Why do the source and drain of a saturated long-channel FinFET get 2/5 and 4/15 of C_ox V_ov?

Question

A long n-channel silicon FinFET has one fin of height H = 40 nm and width W_fin = 8 nm, gated on the top and both sidewalls over a length L = 500 nm. It is a model device with these assumed parameters: oxide thickness t_ox = 1.5 nm, relative oxide permittivity ε_r = 3.9, threshold voltage V_T = 0.3 V and constant electron mobility μ = 300 cm²/(V s). The source is grounded, V_GS = 0.8 V and V_DS = 1.0 V.

(a) Find the total oxide capacitance, the steady drain current and the channel charge.

(b) Divide the channel charge between source and drain.

(c) Find the intrinsic capacitances that involve the gate, and the terminal currents as the gate voltage passes through the stated value while rising at r = 0.1 V/ns.

The channel is one continuous sheet of electrons, so what decides how much of it belongs to each terminal? Can I just cut it in the middle?

Answer

The division follows from the continuity equation: the terminal charges are defined so that their time derivatives give the charging currents at the contacts. All numbers below belong to the model device.

Premises and conventions

Let y run from the source (y = 0) to the drain (y = L), and write ξ = y/L. The gate overdrive is V_ov = V_GS − V_T, taken positive. Terminal currents count as positive when they flow into the device.

1. Each gated face is a parallel-plate capacitor, with no corner term, and all three share one threshold. The gated width is W = 2H + W_fin, the total oxide capacitance is C_ox = ε_r ε₀ W L/t_ox, and c = C_ox/L is the capacitance per unit length.

2. The channel is gradual and the charge control is linear. If u(y) is the channel potential relative to the source, the magnitude of the electron charge per unit length is q = c(V_ov − u).

3. Electrons move by drift at constant mobility, with no generation, recombination or gate leakage.

4. The gate charge Q_G is equal and opposite to the electron charge. Fixed charges are absorbed in the constant V_T. The model has no body terminal and no overlap or fringe capacitance.

5. The overdrive at the drain end, U = q(L)/c, equals V_ov − V_DS below saturation. For V_DS ≥ V_ov the pinched-off region is given zero length and zero charge, so U = 0.

6. Operation is quasi-static: the stored charge and its rate of change are computed from the steady profile at the instantaneous voltages.

(a) Current and channel charge

Electrons move toward the drain with velocity μ ∂u/∂y. The conventional current, counted from drain to source, is therefore

I = μ q ∂u/∂y = −(μ/(2c)) ∂(q²)/∂y.   (1)

Its average over the channel length is fixed by the end values q(0) = cV_ov and q(L) = cU, whether or not the state is steady:

I₀ = ∫₀¹ I dξ = μ C_ox (V_ov² − U²)/(2L²).   (2)

In a steady state I is uniform and equal to I₀. By (1), q² is then linear in position:

q(ξ) = c √[V_ov²(1 − ξ) + U²ξ].   (3)

The magnitude of the channel charge is Q_ch = L ∫₀¹ q dξ. Change the variable to w = q/c, for which dξ = −2w dw/(V_ov² − U²). Integrating 2w² from U to V_ov gives 2(V_ov³ − U³)/3, so

Q_ch = (2/3) C_ox (V_ov² + V_ov U + U²)/(V_ov + U).   (4)

At V_DS = 0 we have U = V_ov, and (4) reduces to the uniform-channel value C_ox V_ov. In saturation U = 0, and

q = cV_ov √(1 − ξ),   Q_ch = (2/3) C_ox V_ov.   (5)

Here V_ov = 0.500 V is below V_DS, so the transistor is saturated. With W = 88 nm,

C_ox = 3.9 × (8.85 pF/m) × (88 nm) × (500 nm)/(1.5 nm) = 1.01 fF,

I₀ = (300 cm²/(V s)) × (1.01 fF) × (0.500 V)²/[2 × (500 nm)²] = 15.2 μA,

C_ox V_ov = 0.506 fC,

Q_ch = (2/3) × 0.506 fC = 0.338 fC.

This is the charge of about 2100 electrons.

(b) Dividing the charge

When the voltages change, I varies along the channel according to the continuity equation

∂q/∂t = −(1/L) ∂I/∂ξ.   (6)

Multiply (6) by L(1 − ξ) and integrate by parts over the channel, then do the same with the weight Lξ. Each integration leaves an end value of I and the average (2):

d/dt [L ∫₀¹ (1 − ξ) q dξ] = I(0) − I₀,

d/dt [L ∫₀¹ ξ q dξ] = I₀ − I(L).

The current into the drain is i_D = I(L), and the current into the source is i_S = −I(0). Define the signed terminal charges

Q_S = −L ∫₀¹ (1 − ξ) q dξ,   Q_D = −L ∫₀¹ ξ q dξ.   (7)

The terminal currents then take the form

i_S = −I₀ + dQ_S/dt,   i_D = I₀ + dQ_D/dt,   i_G = dQ_G/dt.   (8)

Equation (7) is the Ward–Dutton partition. Its linear weights separate each contact current into the steady current I₀ at the instantaneous voltages and the time derivative of a charge. The two weights add to 1, so Q_S + Q_D = −Q_ch = −Q_G, and the three currents in (8) sum to zero.

Insert the saturated profile (5) and put s = 1 − ξ:

∫₀¹ (1 − ξ) √(1 − ξ) dξ = ∫₀¹ s^(3/2) ds = 2/5,

∫₀¹ ξ √(1 − ξ) dξ = ∫₀¹ (1 − s) s^(1/2) ds = 2/3 − 2/5 = 4/15.

The terminal charges in saturation are

Q_G = +(2/3) C_ox V_ov = +0.338 fC,

Q_S = −(2/5) C_ox V_ov = −0.203 fC,

Q_D = −(4/15) C_ox V_ov = −0.135 fC.

The source thus holds 3/5 of the channel charge and the drain 2/5. By (7), the drain's share equals the position of the charge centroid divided by L. The centroid lies at 2L/5 = 200 nm, on the source side of the midpoint, because q falls toward the drain.

(c) Capacitances and charging currents

Define C_gg = ∂Q_G/∂V_G and, for two different terminals, C_ij = −∂Q_i/∂V_j, with the other terminal voltages held fixed. In saturation the charges depend on the voltages through V_ov = V_G − V_S − V_T, which gives

C_gg = C_gs = (2/3) C_ox = 0.675 fF,

C_sg = (2/5) C_ox = 0.405 fF,

C_dg = (4/15) C_ox = 0.270 fF,

C_gd = 0.

The zero is reached continuously. Below saturation ∂U/∂V_D = −1, so (4) gives C_gd = (2/3) C_ox U(2V_ov + U)/(V_ov + U)², which vanishes as U → 0. Hence C_dg and C_gd differ in saturation: the gate voltage changes the charge assigned to the drain, while the drain voltage leaves the profile, and with it the gate charge, unchanged.

For the ramp, dV_ov/dt = r = 0.1 V/ns, and (8) gives

i_G = C_gg r = 67.5 nA,

i_S = −I₀ − C_sg r = −I₀ − 40.5 nA,

i_D = I₀ − C_dg r = I₀ − 27.0 nA,

with I₀ = 15.2 μA at that instant. The channel fills because more electrons enter at the source, and fewer leave at the drain, than in the steady state.

Can you cut the channel in the middle?

No. By (5), the half next to the drain contains the fraction (1/2)^(3/2) of the channel charge, or 35.4%, whereas the drain current requires the fraction 2/5.

To find the cut that does reproduce the currents, write I = I₀ + δI during the ramp. Equations (5) and (6) give ∂δI/∂ξ = −C_ox r √(1 − ξ). By (2) the average of δI is zero, which fixes the constant of integration:

δI(ξ) = C_ox r [(2/3)(1 − ξ)^(3/2) − 4/15].

Its end values, +(2/5) C_ox r at the source and −(4/15) C_ox r at the drain, agree with part (c). It changes sign at

ξ₀ = 1 − (2/5)^(2/3) = 0.457,

which is 229 nm from the source. The extra electrons stored on the source side of this point are supplied by the increased inflow at the source, and those on the drain side by the reduced outflow at the drain. The charge beyond ξ₀ has magnitude (2/3) C_ox V_ov (1 − ξ₀)^(3/2) = (4/15) C_ox V_ov, leaving (2/5) C_ox V_ov on the source side.

The charging current falls from +40.5 nA at the source to −27.0 nA at the drain and crosses the steady-state line δI = 0 at ξ₀ = 0.457, on the source side of the midpoint. The plot shows δI(ξ) along the saturated channel for C_ox = 1.01 fF and a gate voltage rising at r = 0.1 V/ns.

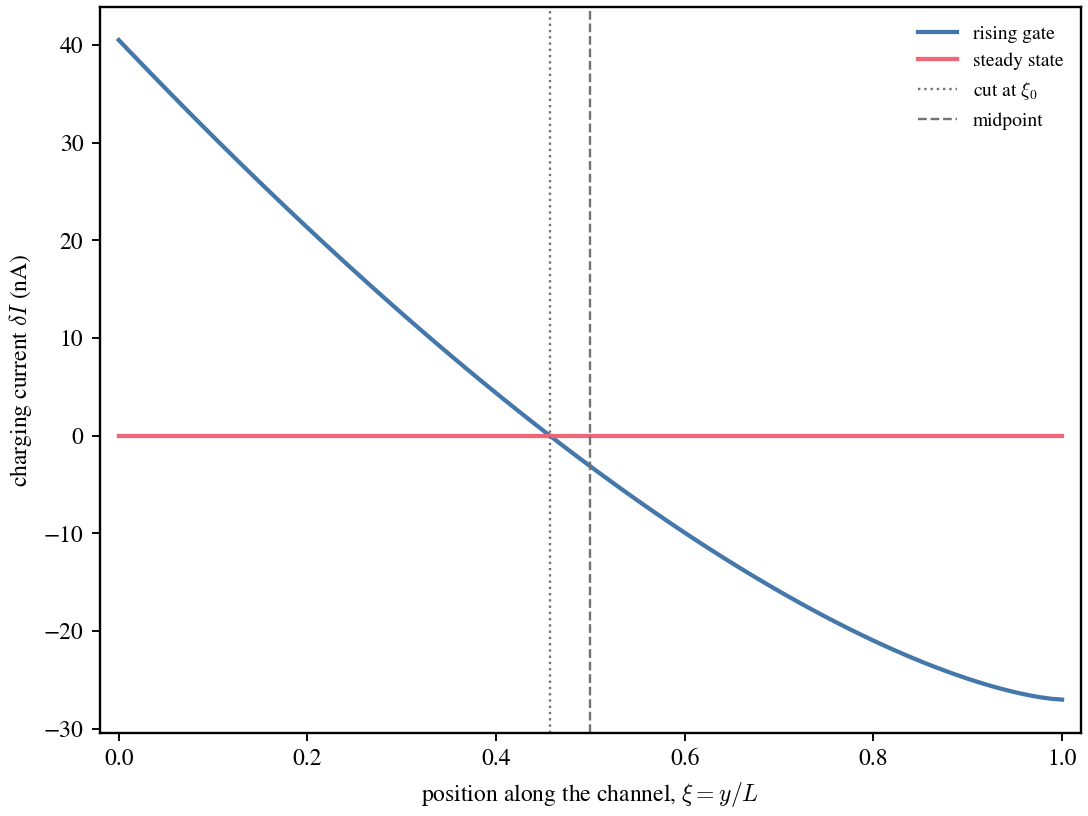

